\section*{Cubic splitting and eigenvectors of a $J=5/2$ multiplet}

\textbf{Problem.} A multiplet with $J=5/2$ is placed in a crystal field of cubic symmetry. Find the levels, their symmetry labels and eigenvectors, and the $g$ factor of the doublet. Evaluate the results in a point-charge model for the excited ${}^2F_{5/2}$ multiplet of Yb$^{3+}$ on a cation site of CaF$_2$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The six states $|M\rangle$, $M=-5/2,\dots,5/2$, form one multiplet of definite parity. The crystal field is treated to first order: it is projected onto this multiplet, and mixing with other multiplets is omitted.
\item The field is static and has the symmetry $O_h$. The axes $x,y,z$ are the fourfold axes. Inversion acts on the multiplet as a multiple of the identity, so the rotation group $O$ and its double group $O'$ suffice, and parity labels are dropped.
\item Angular momentum is measured in units of $\hbar$, and the phases are those of Condon and Shortley. With $X=J(J+1)=35/4$ and $J_\pm=J_x\pm iJ_y$,
\begin{equation}\label{eq:ladder}
J_+|M\rangle=\sqrt{u_M}\,|M+1\rangle,\qquad
J_-|M+1\rangle=\sqrt{u_M}\,|M\rangle,\qquad
u_M=X-M(M+1).
\end{equation}
For $M=-5/2,-3/2,-1/2,1/2,3/2$ the values of $u_M$ are $5,8,9,8,5$.
\item A magnetic field $\mathbf B$ adds $H_Z=g_J\mu_B\,\mathbf B\cdot\mathbf J$, where $g_J$ is the Land\'e factor. This term is treated to first order within a crystal-field level, on the condition that $g_J\mu_B|\mathbf B|$ is small compared with the crystal-field gap.
\end{enumerate}

\subsection*{Step 1. Reduction in the double group}

A rotation by $\varphi$ about the unit vector $\mathbf n$ is represented by $\exp(-i\varphi\,\mathbf n\cdot\mathbf J)$. Quantising along $\mathbf n$ gives the character of the representation $D^{J}$:
\begin{equation}\label{eq:char}
\chi_J(\varphi)=\sum_{M=-J}^{J}e^{-iM\varphi}
=\frac{\sin[(2J+1)\varphi/2]}{\sin(\varphi/2)} .
\end{equation}
For half-integer $J$ it changes sign under $\varphi\to\varphi+2\pi$. Each of the 24 rotations of $O$ therefore corresponds to two elements of $O'$ with opposite spinor characters. A product of two spinor characters is the same on both elements, so its average over $O'$ equals an average over 24 rotations, which we take with $0\le\varphi\le\pi$.

Let $\Gamma_2$ be the one-dimensional representation of $O$ that equals $-1$ on the fourfold rotations $C_4$ and on the twofold rotations $C_2'$ about face diagonals, and $+1$ on the other classes. Define $\Gamma_6=D^{1/2}$, $\Gamma_7=\Gamma_2\otimes\Gamma_6$ and $\Gamma_8=D^{3/2}$, each restricted to $O'$. Equation~\eqref{eq:char} gives
\begin{equation}\label{eq:table}
\begin{array}{c|ccccc}
 & E & 8C_3 & 3C_2 & 6C_4 & 6C_2'\\ \hline
\Gamma_6 & 2 & 1 & 0 & \sqrt2 & 0\\
\Gamma_7 & 2 & 1 & 0 & -\sqrt2 & 0\\
\Gamma_8 & 4 & -1 & 0 & 0 & 0\\ \hline
D^{5/2} & 6 & 0 & 0 & -\sqrt2 & 0
\end{array}
\end{equation}
The mean squared character is $(4+8+12)/24=1$ for $\Gamma_6$ and $\Gamma_7$, and $(16+8)/24=1$ for $\Gamma_8$, so all three are irreducible. By the orthogonality theorem their multiplicities in $D^{5/2}$ are
\begin{equation}
n_6=\frac{12-12}{24}=0,\qquad
n_7=\frac{12+12}{24}=1,\qquad
n_8=\frac{24}{24}=1 .
\end{equation}
Hence
\begin{equation}\label{eq:reduction}
D^{5/2}=\Gamma_7\oplus\Gamma_8 .
\end{equation}
Each representation occurs once. By Schur's lemma a cubic Hamiltonian is then a constant on the $\Gamma_7$ doublet and a constant on the $\Gamma_8$ quartet.

\subsection*{Step 2. The form of the Hamiltonian}

The 36 independent operators on the multiplet transform as $D^{5/2}\otimes D^{5/2}$, which contains each rank $k=0,1,\dots,5$ once. The number of cubic invariants of rank $k$ is the average of $\chi_k$ over $O$:
\begin{equation}
N_k=\frac1{24}\Bigl[(2k+1)+8\chi_k(2\pi/3)+9\chi_k(\pi)+6\chi_k(\pi/2)\Bigr].
\end{equation}
For $k=0,1,2,3,4,5$ this gives $N_k=1,0,0,0,1,0$. Ranks above 5, including the sixth-rank part of a cubic potential, have no matrix elements in the multiplet. The Hamiltonian is thus a constant, which we take as the zero of energy, plus a multiple of a single traceless operator of rank 4.

To construct this operator, start from $J_x^4+J_y^4+J_z^4$. It is invariant because the rotations of $O$ permute the three components up to signs. Insert $J_x=(J_++J_-)/2$ and $J_y=(J_+-J_-)/2i$. The terms with an odd number of factors $J_-$ cancel, leaving
\begin{equation}\label{eq:xy}
J_x^4+J_y^4=\tfrac18\bigl(J_+^4+J_-^4+W\bigr),
\end{equation}
where $W$ is the sum of the six orderings of two factors $J_+$ and two factors $J_-$:
\begin{equation}
W=J_-^2J_+^2+J_+^2J_-^2+(J_-J_++J_+J_-)^2 .
\end{equation}
This operator conserves $M$. By \eqref{eq:ladder} its eigenvalue on $|M\rangle$ is
\begin{equation}\label{eq:W}
u_Mu_{M+1}+u_{M-1}u_{M-2}+(u_M+u_{M-1})^2
=6(X-M^2)^2+10M^2-4X .
\end{equation}
Define the Stevens operators
\begin{align}
O_4^0&=35J_z^4-(30X-25)J_z^2+3X^2-6X,\label{eq:O40}\\
O_4^4&=\tfrac12\bigl(J_+^4+J_-^4\bigr).\label{eq:O44}
\end{align}
Substituting \eqref{eq:W} into \eqref{eq:xy}, adding $J_z^4$ and multiplying by 20 gives
\begin{equation}\label{eq:K}
K\equiv O_4^0+5\,O_4^4=20\bigl(J_x^4+J_y^4+J_z^4\bigr)-4X(3X-1).
\end{equation}
The right-hand side shows that $K$ is a cubic invariant. With $X=35/4$, equation~\eqref{eq:O40} gives
\begin{equation}\label{eq:diag}
\langle M|O_4^0|M\rangle=60,\ -180,\ 120
\qquad\text{for}\qquad |M|=\tfrac52,\ \tfrac32,\ \tfrac12 .
\end{equation}
These values sum to zero, and $O_4^4$ has no diagonal elements. So $K$ is nonzero, invariant and traceless, and it must be the rank-4 operator. Under premises 1 and 2 the general Hamiltonian is therefore
\begin{equation}\label{eq:H}
H=B_4\bigl(O_4^0+5\,O_4^4\bigr)=B_4K ,
\end{equation}
with one real parameter $B_4$, an energy. We take $B_4\neq0$.

\subsection*{Step 3. The matrix and its eigenvalues}

The operator $O_4^4$ changes $M$ by $\pm4$. Within the multiplet it connects $5/2$ with $-3/2$ and $-5/2$ with $3/2$, and it annihilates $|\pm1/2\rangle$. Four applications of \eqref{eq:ladder} give
\begin{equation}
\langle\tfrac52|O_4^4|{-\tfrac32}\rangle
=\langle\tfrac32|O_4^4|{-\tfrac52}\rangle
=\tfrac12\sqrt{8\cdot9\cdot8\cdot5}=12\sqrt5 .
\end{equation}
By \eqref{eq:diag}, the states $|\pm1/2\rangle$ are eigenvectors of $H$ with energy $120B_4$. The other four states form two identical blocks, in the ordered bases $(|5/2\rangle,|{-3/2}\rangle)$ and $(|{-5/2}\rangle,|3/2\rangle)$:
\begin{equation}\label{eq:block}
H_{\rm block}=60B_4\begin{pmatrix}1&\sqrt5\\ \sqrt5&-3\end{pmatrix}.
\end{equation}
Writing the energy as $E=60B_4\lambda$, the secular equation is
\begin{equation}
(1-\lambda)(-3-\lambda)-5=\lambda^2+2\lambda-8=(\lambda+4)(\lambda-2)=0 .
\end{equation}
Each block supplies one state at $-240B_4$ and one at $120B_4$. The two states at $120B_4$ join $|\pm1/2\rangle$ to form a quartet. Comparing the degeneracies with \eqref{eq:reduction},
\begin{equation}\label{eq:levels}
\boxed{\,E(\Gamma_7)=-240B_4,\qquad E(\Gamma_8)=120B_4,\qquad
\Delta\equiv E(\Gamma_8)-E(\Gamma_7)=360B_4\,}
\end{equation}
The doublet lies lower for $B_4>0$ and the quartet for $B_4<0$. The weighted sum $2E(\Gamma_7)+4E(\Gamma_8)$ vanishes, in agreement with the zero trace of $K$.

\subsection*{Step 4. The eigenvectors}

Let $(c_1,c_2)$ be an eigenvector of \eqref{eq:block}. The first row requires $(1-\lambda)c_1+\sqrt5\,c_2=0$. For $\lambda=-4$ this gives $c_2=-\sqrt5\,c_1$, and for $\lambda=2$ it gives $c_1=\sqrt5\,c_2$. Normalising with $c_1>0$,
\begin{equation}\label{eq:G7}
\boxed{\,|\Gamma_7,\pm\rangle=\sqrt{\tfrac16}\,|{\pm\tfrac52}\rangle-\sqrt{\tfrac56}\,|{\mp\tfrac32}\rangle\,}
\end{equation}
and
\begin{equation}\label{eq:G8}
\boxed{\,|\Gamma_8,1\pm\rangle=\sqrt{\tfrac56}\,|{\pm\tfrac52}\rangle+\sqrt{\tfrac16}\,|{\mp\tfrac32}\rangle,\qquad
|\Gamma_8,2\pm\rangle=|{\pm\tfrac12}\rangle\,}
\end{equation}
These are eigenvectors of the purely numerical matrix $K$. They are therefore independent of both the size and the sign of $B_4$.

The label of the doublet can be checked directly. The fourfold rotation $\exp(-i\pi J_z/2)$ multiplies both components of $|\Gamma_7,\pm\rangle$ by $e^{\mp5\pi i/4}$, since their values of $M$ differ by 4. Its trace in the doublet is $2\cos(5\pi/4)=-\sqrt2$. In \eqref{eq:table} this is the character of $\Gamma_7$, whereas $\Gamma_6$ has $+\sqrt2$.

\subsection*{Step 5. The parameter $a$ of an S-state ion}

For an S-state ion with spin $S=5/2$, define the cubic parameter $a$ by the spin Hamiltonian
\begin{equation}
H_a=\frac a6\Bigl[S_x^4+S_y^4+S_z^4-\tfrac15S(S+1)(3S^2+3S-1)\Bigr].
\end{equation}
Steps 1 to 4 rest on the angular-momentum algebra and cubic symmetry, so they hold with $\mathbf S$ in place of $\mathbf J$. By \eqref{eq:K} the bracket equals $K/20$. Hence
\begin{equation}
B_4=\frac a{120},\qquad E(\Gamma_7)=-2a,\qquad E(\Gamma_8)=a,\qquad \Delta=3a .
\end{equation}

\subsection*{Step 6. The $g$ factor of the doublet}

By premise 4 we need the matrix of $\mathbf J$ within $\Gamma_7$. The two states \eqref{eq:G7} have no value of $M$ in common, so $J_z$ is diagonal, with
\begin{equation}
\langle\Gamma_7,\pm|J_z|\Gamma_7,\pm\rangle
=\pm\Bigl(\frac16\cdot\frac52-\frac56\cdot\frac32\Bigr)=\mp\frac56 .
\end{equation}
For the transverse components, \eqref{eq:ladder} gives
\begin{equation}
J_+|\Gamma_7,-\rangle=\sqrt5\,\Bigl(\sqrt{\tfrac16}\,|{-\tfrac32}\rangle-\sqrt{\tfrac56}\,|\tfrac52\rangle\Bigr),
\end{equation}
and therefore
\begin{equation}
\langle\Gamma_7,+|J_+|\Gamma_7,-\rangle=-2\sqrt5\,\sqrt{\tfrac16}\sqrt{\tfrac56}=-\frac53 .
\end{equation}
The other three elements of $J_+$ vanish by the selection rule $M\to M+1$, and $J_-$ is the adjoint of $J_+$. Introduce the pseudospin $\mathbf s=\boldsymbol\sigma/2$, with the Pauli matrices written in the ordered basis $(|\Gamma_7,+\rangle,|\Gamma_7,-\rangle)$. The projection $\tilde{\mathbf J}$ of $\mathbf J$ onto the doublet and the projected Zeeman term are then
\begin{equation}\label{eq:g}
\tilde{\mathbf J}=-\tfrac53\,\mathbf s,\qquad
\tilde H_Z=g\,\mu_B\,\mathbf B\cdot\mathbf s,\qquad
\boxed{\,g=-\tfrac53\,g_J,\quad |g(\Gamma_7)|=\tfrac53\,g_J\,}
\end{equation}
The negative sign also appears in the relation $[\tilde J_x,\tilde J_y]=-\tfrac53\,i\tilde J_z$, which no unitary change of basis in the doublet alters. The eigenvalues of $\mathbf B\cdot\mathbf s$ are $\pm|\mathbf B|/2$, so the first-order splitting is
\begin{equation}\label{eq:zeeman}
\delta E=\tfrac53\,g_J\,\mu_B|\mathbf B| ,
\end{equation}
independent of the field direction and of $B_4$.

\subsection*{Step 7. Illustration: ${}^2F_{5/2}$ of Yb$^{3+}$ in CaF$_2$}

\textbf{Model.} The configuration $4f^{13}$ is one hole in the $4f$ shell, with $L=3$ and $S=1/2$. The ion replaces a cation of the fluorite structure, whose eight nearest anions lie at $(\pm1,\pm1,\pm1)\,a_L/4$, at the distance $d=\sqrt3\,a_L/4$. The lattice constant is $a_L=5.466$~\AA{} (compiled value, R\aa sander 2015). We assume that these anions are undisplaced point charges $-Ze$ with $Z=1$, and we omit all more distant ions. We also assume that the $4f$ density lies within $r<d$ and has the radial moment $\langle r^4\rangle=0.1$~\AA$^4$. The electron spin $g$ factor is set to 2.

\textbf{The parameter $B_4$.} By \eqref{eq:H} and \eqref{eq:diag}, $\langle\tfrac52|H|\tfrac52\rangle=60B_4$, so one diagonal element determines $B_4$. For $r<d$ the potential energy of an electron is
\begin{equation}
V=\frac{Ze^2}{4\pi\varepsilon_0}\sum_{i=1}^{8}\sum_{k=0}^{\infty}\frac{r^k}{d^{k+1}}P_k(\cos\gamma_i),
\end{equation}
where $P_k$ is a Legendre polynomial and $\gamma_i$ is the angle between the electron and anion $i$. By Step 2 the splitting comes from $k=4$.

A state of definite $M$ has a density independent of azimuth. By the addition theorem, $P_4(\cos\gamma_i)$ may then be replaced by its azimuthal average $P_4(\cos\theta_i)P_4(\cos\theta)$, where $\theta_i$ and $\theta$ are the polar angles of the anion and the electron. Every anion has $\cos^2\theta_i=1/3$, so $P_4(\cos\theta_i)=-7/18$. Summing over the eight anions, the rank-4 energy of one electron is
\begin{equation}\label{eq:V4}
\langle V_4\rangle=-\frac{28}{9}\,U\,\langle P_4(\cos\theta)\rangle,\qquad
U=\frac{Ze^2\langle r^4\rangle}{4\pi\varepsilon_0d^5}.
\end{equation}

The Clebsch--Gordan coefficients for $l=3$ and spin $1/2$ give the one-electron state
\begin{equation}
|j=\tfrac52,\,m=\tfrac52\rangle=\sqrt{\tfrac67}\,|m_l=3,\downarrow\rangle-\sqrt{\tfrac17}\,|m_l=2,\uparrow\rangle .
\end{equation}
With $\xi=\cos\theta$, the angular densities for $m_l=3$ and $m_l=2$ are proportional to $(1-\xi^2)^3$ and $\xi^2(1-\xi^2)^2$. Averaging $P_4(\xi)=(35\xi^4-30\xi^2+3)/8$ with these weights over $-1\le\xi\le1$ gives $1/11$ and $-7/33$. The spin states are orthogonal, so
\begin{equation}
\langle P_4\rangle=\frac67\cdot\frac1{11}-\frac17\cdot\frac7{33}=\frac1{21}.
\end{equation}
By \eqref{eq:V4} one electron in this state has $\langle V_4\rangle=-4U/27$. The state with $m=-5/2$ has the same density and the same energy.

The $4f^{13}$ state with $J=M=5/2$ is the full shell with the electron $j=5/2$, $m=-5/2$ removed. The full shell is spherical and has zero rank-4 energy, so the removal leaves $+4U/27$. Equating this to $60B_4$ gives
\begin{equation}\label{eq:B4}
B_4=\frac{U}{405},\qquad \Delta=\frac89\,U .
\end{equation}
Since $U>0$, the doublet $\Gamma_7$ is the lower level of the multiplet in this model.

\textbf{Levels.} The inputs give $d=2.367$~\AA{} and $U=19.4$~meV. Equations~\eqref{eq:B4} and \eqref{eq:levels} then yield
\begin{align}
B_4&=0.0479\ \mathrm{meV},\\
E(\Gamma_7)&=-11.5\ \mathrm{meV},\qquad E(\Gamma_8)=5.74\ \mathrm{meV},\\
\Delta&=17.2\ \mathrm{meV},\qquad \Delta/hc=139\ \mathrm{cm}^{-1}.
\end{align}
These energies rest on the assumed charges and radial moment, and they are values of the model. The eigenvectors \eqref{eq:G7} and \eqref{eq:G8} depend on neither parameter.

\textbf{Zeeman splitting.} The Land\'e formula and \eqref{eq:g} give
\begin{equation}
g_J=1+\frac{J(J+1)+S(S+1)-L(L+1)}{2J(J+1)}=\frac67,\qquad
|g(\Gamma_7)|=\frac{10}{7}=1.429.
\end{equation}
In a field of 1~T, the energy $g_J\mu_B|\mathbf B|$ is 0.29\,\% of the model's gap, so the condition of premise 4 is met. By \eqref{eq:zeeman} the doublet splits by
\begin{equation}
\delta E=0.0827\ \mathrm{meV},\qquad \delta E/h=20.0\ \mathrm{GHz},
\end{equation}
to first order, for any direction of the field.

The first-order splitting \eqref{eq:zeeman} is compared in the figure with the exact separation of the two lowest eigenvalues of $H+H_Z$ within the multiplet, for fields along a fourfold, a twofold and a threefold axis, at fixed $\Delta=17.2$~meV and $g_J=6/7$. At low field all curves follow the same straight line of slope $\tfrac53 g_J\mu_B$. As $g_J\mu_B|\mathbf B|$ becomes a sizeable fraction of $\Delta$, the field mixes $\Gamma_8$ into the doublet and the splitting depends on direction, departing most from the line along the fourfold axis $[001]$.

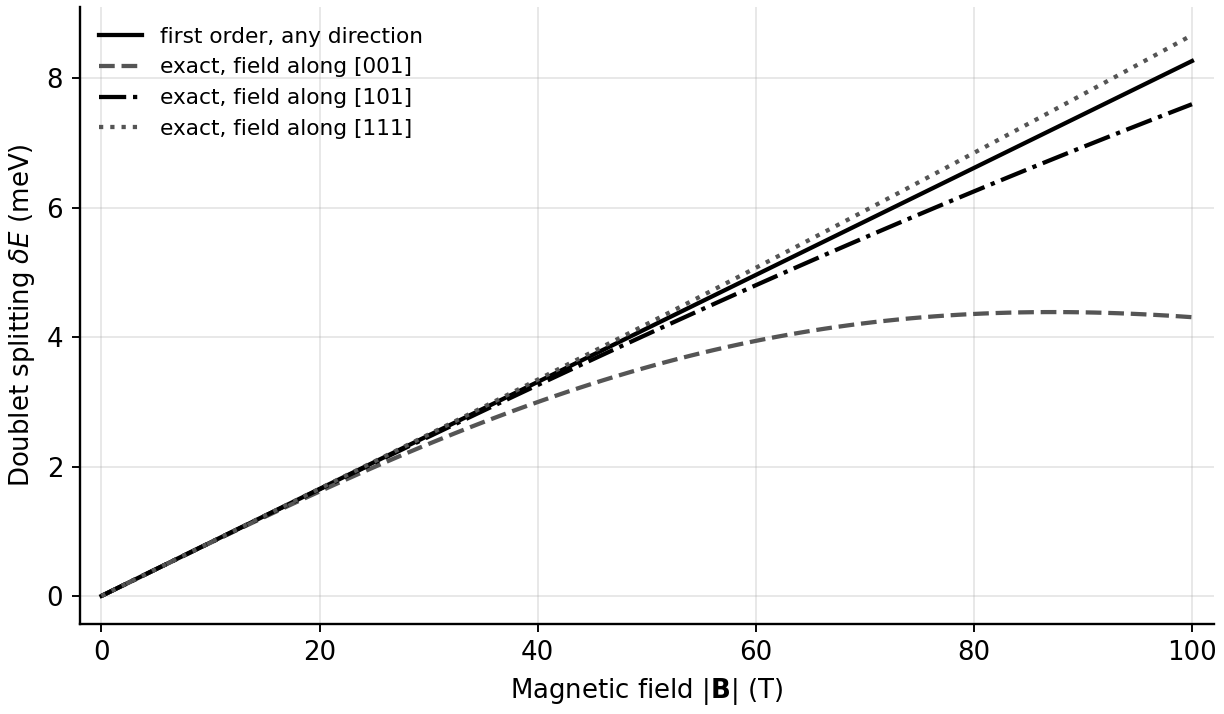

